# Repeaters for a 10 mm line

A long copper wire on a chip is cut into equal segments of length $l$, each driven by one repeater. The repeater width $h$ is counted in unit inverters, so $h/l$ is the repeater width spent per length of line. Wide repeaters take up area and energy, and a designer wants no more of them than the timing requires.

The maps below come from a delay formula for a wire 400 nm wide and 800 nm thick, with rough transistor values for an advanced process. Along each dashed line in panel (a), $h/l$ is constant.

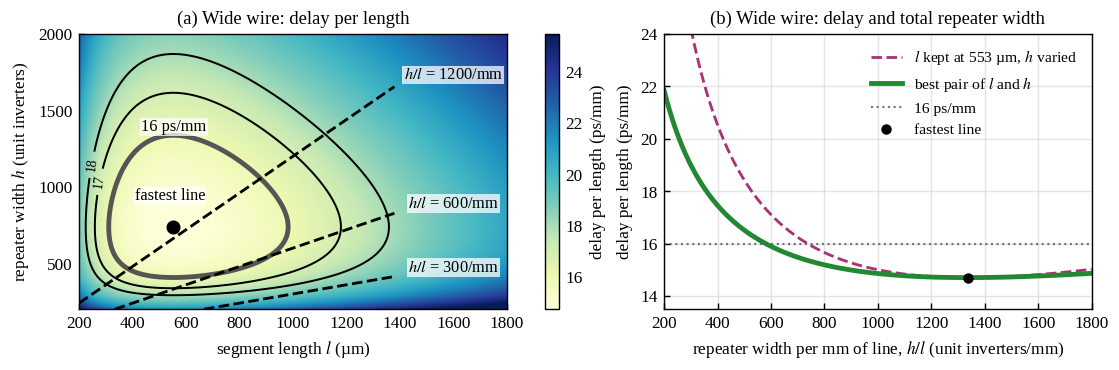

## Exercise

A signal must cross a 10 mm line of this wire in at most 160 ps.

1. Choose the number of segments and the repeater width that meet this limit with the smallest total repeater width.
2. On a second chip, the repeaters must keep the segment length of the fastest line. Choose their width for the same limit and purpose. Which chip has the larger individual repeaters, and which has the larger total width?
3. Use the shape of the 16 ps/mm loop to explain the result of part 2.

## Worked solution

**1. The free choice.** The limit is $160/10=16$ ps/mm. In panel (b), the green curve gives the lowest delay available for each amount of repeater width. Coming from the left, it first reaches the dotted line at about 580 unit inverters per mm. This is the smallest sufficient supply.

Panel (a) shows how to divide it up. All lines of constant $h/l$ aim at the point $l=0$, $h=0$, which lies outside the frame. The line wanted is the lowest one that still touches the grey loop. It runs just below the dashed 600/mm line, which grazes the loop at its lower right. Contact is near $l=830$ µm, so the number of segments is

$$\frac{10\,000}{830}\approx 12.$$

Twelve segments are each 833 µm long. Above this length, the lower edge of the loop lies a little below $h=490$. Choose **12 repeaters of width 490**, with a total width of

$$12\times490=5880.$$

Because the contact is so shallow, 11 or 13 segments, with $h$ read again from the loop, cost only a few per cent more at most.

**2. The prescribed length.** The black dot in panel (a) lies near $l=550$ µm, which gives 18 segments. Go straight down from the dot to the grey loop: the width there is about 410. The total is

$$18\times410=7380.$$

The magenta curve in panel (b) confirms this, since it meets the dotted line at about 740 per mm. The first chip has the larger individual repeaters, yet its total width is smaller by

$$\frac{7380-5880}{7380}\approx20\%.$$

**3. Why larger repeaters save width.** Directly below the dot, the loop is horizontal. A small step to the right along it therefore needs almost no extra width per repeater, while the number of repeaters falls in proportion to $1/l$. The total width drops.

Farther right, the loop climbs. The wire's own delay grows as the square of the segment length, and a wider repeater has to make up for it by charging the wire through a lower resistance. The saving ends where a 1% increase in $l$ demands a 1% increase in $h$:

$$\frac{dh}{dl}=\frac{h}{l}.$$

At that point the loop is parallel to the line from the origin, which is the contact found in part 1. The lowest point of the loop gives the smallest *repeater*; the contact point gives the smallest *total*.

**What the choice buys.** Compare the design with the black dot in panel (b). The fastest line needs 14.7 ps/mm, so the limit allows about 9% more delay. Read the dot's position on the horizontal axis, and you will find that this small concession saves more than half of the repeater width.

**Before building it.** The formula treats a repeater as a linear resistor and leaves out inductance. For the fastest design, a finer resistor–capacitor model of the wire gives about 4% more delay. A firm 160 ps limit therefore calls for a target inside the grey loop, not on its edge.